Dear colleague,

The readings below determine the two parameters of a model for your Cu 3d band at a cutoff of 100 Ry, and through them the condition number of the eigensolver. Each parameter is tied to one limit of the Teter–Payne–Allan preconditioner.

**The model and the readings**

A plane wave has the kinetic energy $g=\hbar^2|\mathbf k+\mathbf G|^2/2m_e\le E_{\rm cut}$. Let $\psi$ be a normalised eigenvector of the Hamiltonian $H$, with eigenvalue $\varepsilon$ and kinetic energy expectation value $T$. The preconditioner multiplies each plane-wave component of the residual by

$$K(x)=\frac{P}{P+16x^4},\qquad P=27+18x+12x^2+8x^3,\qquad x=\frac gT .$$

A trial vector $\psi+u$ has the residual $(H-\varepsilon)u$ to first order in the error $u$. I assume a model in which $H-\varepsilon$, acting on errors outside the occupied space, is replaced by a diagonal matrix with one entry $g+\Delta$ per plane wave, where $\Delta>0$ is a constant. I let $g$ fill the interval from 0 to $E_{\rm cut}$, and I hold $T$ and $\Delta$ fixed during the iteration and when the cutoff changes. All results below belong to this model.

The preconditioned matrix then has the eigenvalues

$$y(g)=(g+\Delta)K(g/T)=T(x+d)K(x),\qquad d=\frac{\Delta}{T}. \tag{1}$$

You read $y(g)$ by placing a small error in one plane wave and dividing the preconditioned residual in that wave by the amplitude of the error. These values are made for the exercise and rounded as data are:

| Reading $i$ | $g_i$ (Ry) | $y_i$ (Ry) |
|---|---|---|
| 1 | 2 | 2.85 |
| 2 | 15 | 10.49 |
| 3 | 50 | 7.58 |
| 4 | 100 | 6.61 |

Take the $g_i$ as free of error and the $y_i$ as having independent standard errors $\sigma$ = 0.01 Ry, rounding included. The unknowns are $T$, $\Delta$ and the condition number $\kappa=y_{\max}/y_{\min}$.

**The two limits**

For small $x$, expanding $K=1-16x^4/(P+16x^4)$ gives

$$K=1-\frac{16}{27}x^4+\frac{32}{81}x^5+O(x^6).$$

The first three derivatives of $K$ vanish at the origin, and $y=(g+\Delta)[1+O(x^4)]$.

For large $x$, note that the terms of $P$ form a geometric progression with ratio $2x/3$, so that $(2x-3)P=16x^4-81$. Inserting this in $f\equiv1/K=1+16x^4/P$ yields, for all $x\ge0$,

$$f(x)=2(x-1)+\frac{81}{P}. \tag{2}$$

Hence $1/K=2(x-1)+81/(8x^3)+O(x^{-4})$. Dropping the last term of (2) gives

$$y\simeq\frac T2\,\frac{g+\Delta}{g-T}=\frac T2\left[1+\frac{T+\Delta}{g}+O(g^{-2})\right]. \tag{3}$$

The unpreconditioned entry $g+\Delta$ grows without bound, whereas $y$ approaches the plateau $T/2$ from above.

**Why the cutoff drops out**

Differentiating (2) twice, with primes for $d/dx$, gives

$$f'=2-\frac{81P'}{P^2},\qquad f''=\frac{81}{P^3}\cdot192\,x^2(9+8x+4x^2).$$

Since $f'(0)=0$ and $f''>0$ for $x>0$, the slope $f'$ is positive and increasing there. By (1), $dy/dg$ has the sign of $f-(x+d)f'$. This expression starts at 1, has the negative derivative $-(x+d)f''$, and tends to $-2(1+d)$. So $y$ has a single maximum, at the root $x_*$ of

$$f(x_*)=(x_*+d)f'(x_*). \tag{4}$$

For a lower bound, $P>8x^3$ implies $f\le1+2x$, and therefore

$$\frac yT\ge\frac{x+d}{1+2x}\ge\min\left(d,\tfrac12\right).$$

For $d\le1/2$ the minimum of $y$ is thus $y(0)=\Delta$. If also $E_{\rm cut}\ge x_*T$, the maximum lies within the basis, and

$$\kappa=\frac{(x_*+d)K(x_*)}{d}, \tag{5}$$

which does not contain the cutoff. For $d>1/2$ the plateau lies below $\Delta$, and $\kappa$ tends to the finite limit $2y_{\max}/T$ as the cutoff grows.

**Inverting the readings**

The small-$x$ limit applied to reading 1 gives the estimate $\Delta_0=y_1-g_1$ = 0.85 Ry. Solving the first form of (3) for $T$ at reading 4 gives

$$T_0=\frac{2y_4g_4}{g_4+\Delta_0+2y_4},$$

which is 11.589 Ry.

To keep the full function $K$, write (1) as $\Delta=y_if(g_i/T)-g_i$ and eliminate $\Delta$ between two readings $a$ and $b$ with $g_b>g_a$:

$$y_bf(g_b/T)-y_af(g_a/T)=g_b-g_a. \tag{6}$$

If $y_bg_b>y_ag_a$, the left side falls monotonically with $T$, because $f'$ is positive and increasing. It runs from $+\infty$ to $y_b-y_a$, so there is one solution, provided that $y_b-y_a<g_b-g_a$. Readings 1 and 4 meet both conditions and give

$T$ = 11.598 Ry and $\Delta$ = 0.851 Ry.

These two readings lie at $x$ = 0.172 and $x$ = 8.62. Mistaking reading 4 for the plateau would give $T=2y_4$ = 13.22 Ry, too high by 14 percent.

Readings 2 and 3 did not enter the solution, so they test the model. Equation (1) predicts 10.493 Ry and 7.583 Ry, each within $\sigma$ of your value.

The ratio $d$ = 0.073 is below $1/2$. Equation (4) gives $x_*$ = 1.34, which puts the maximum $y_{\max}$ = 10.5 Ry at $g$ = 15.5 Ry, below your cutoff. Equation (5) therefore applies and gives $\kappa$ = 12.3.

The plot below shows (1) for $T$ = 11.598 Ry and $\Delta$ = 0.851 Ry on logarithmic axes, together with your four readings and the unpreconditioned entry $g+\Delta$. The two curves coincide at small $g$, but $g+\Delta$ keeps growing, whereas $y$ passes through its maximum and falls towards the plateau $T/2$ = 5.80 Ry. Raising the cutoff therefore only adds eigenvalues between $y_{\min}=\Delta$ and $y_{\max}$, and leaves their ratio $\kappa$ unchanged.

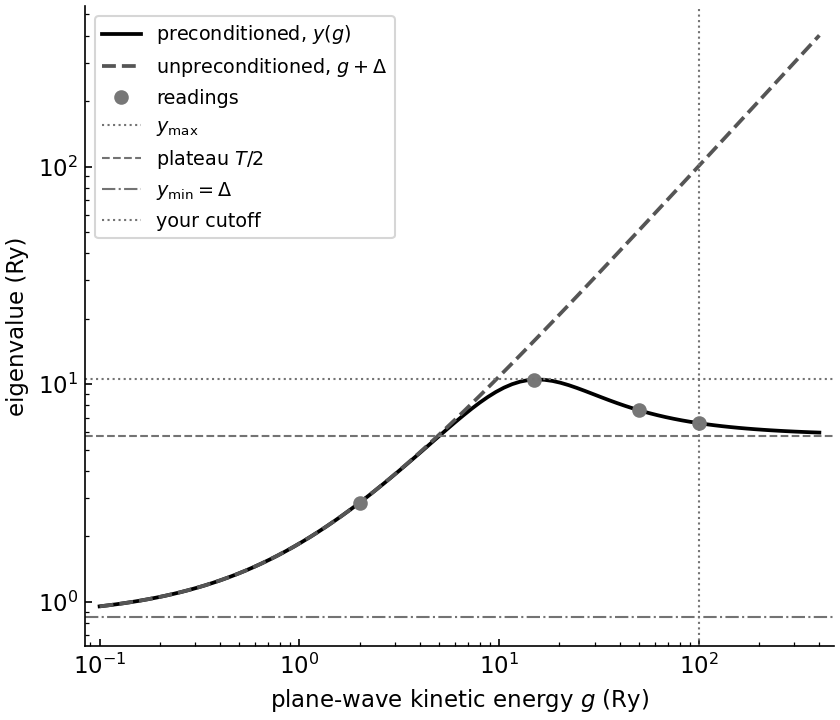

**How the errors carry through**

To first order, (1) gives

$$\delta y_i=K_i\,\delta\Delta+s_i\,\delta T,\qquad s=\frac{\partial y}{\partial T}=x(x+d)f'K^2,$$

with $K_i$ and $s_i$ evaluated at $x_i=g_i/T$ for the inferred parameters. For a pair of readings, put $J=K_as_b-K_bs_a$. Then

$$\delta\Delta=\frac{s_b\,\delta y_a-s_a\,\delta y_b}{J},\qquad \delta T=\frac{K_a\,\delta y_b-K_b\,\delta y_a}{J}. \tag{7}$$

Independent errors add in quadrature:

$$\sigma_\Delta=\frac{\sigma}{|J|}\sqrt{s_a^2+s_b^2},\qquad \sigma_T=\frac{\sigma}{|J|}\sqrt{K_a^2+K_b^2}.$$

The shift of $x_*$ does not affect (5) to first order, because $(x+d)K$ is stationary there. Differentiating (5) with respect to $d$ at fixed $x_*$ gives

$$\frac{\delta\kappa}{\kappa}=w\left(\frac{\delta T}{T}-\frac{\delta\Delta}{\Delta}\right),\qquad w=\frac{x_*}{x_*+d}.$$

The errors of $T$ and $\Delta$ come from the same two readings and are correlated, so I insert (7) before squaring:

$$\frac{\sigma_\kappa}{\kappa}=\frac{w\sigma}{|J|}\sqrt{\left(\frac{K_b}{T}+\frac{s_b}{\Delta}\right)^2+\left(\frac{K_a}{T}+\frac{s_a}{\Delta}\right)^2}. \tag{8}$$

The first square comes from reading $a$ and the second from reading $b$. For the pair I used, and for the two readings of highest energy, the first-order errors are:

| Pair | $J$ | $\sigma_T$ (Ry) | $\sigma_\Delta$ (Ry) | $\sigma_\kappa/\kappa$ (percent) |
|---|---|---|---|---|
| 1 and 4 | 0.642 | 0.016 | 0.010 | 1.1 |
| 3 and 4 | 0.0421 | 0.039 | 0.25 | 28 |

The estimates $T_0$ and $\Delta_0$ from the two limits lie within one standard error of the solution of (6) for readings 1 and 4. With readings 3 and 4, the error of $\Delta$ is 25 times as large. This follows from the saturation: at large $x$, $K\to0$ and $s\to1/2$, so readings near the plateau respond to $T$ and lose their sensitivity to $\Delta$.

**What this means for your iteration**

A step of length $\tau$ along the negative preconditioned residual multiplies each error component by $1-\tau y$. The choice $\tau=2/(y_{\min}+y_{\max})$ makes the two extreme factors equal and opposite, which minimises the largest magnitude at $(\kappa-1)/(\kappa+1)$. The slowest components then need

$$n=\frac{\ln10}{\ln[(\kappa+1)/(\kappa-1)]}$$

steps per tenfold reduction. Without the preconditioner the same formula holds with $\kappa_0=1+E_{\rm cut}/\Delta$ and gives $n_0$:

| $E_{\rm cut}$ (Ry) | $\kappa_0$ | $n_0$ | $\kappa$ | $n$ |
|---|---|---|---|---|
| 100 | 118 | 136 | 12.3 | 14.2 |
| 400 | 471 | 542 | 12.3 | 14.2 |

At both cutoffs the model has $\kappa$ = 12.33 ± 0.14. By (8), reading 1 supplies 98.7 percent of the variance of this result, so the reading to improve for a sharper $\kappa$ is the one at 2 Ry.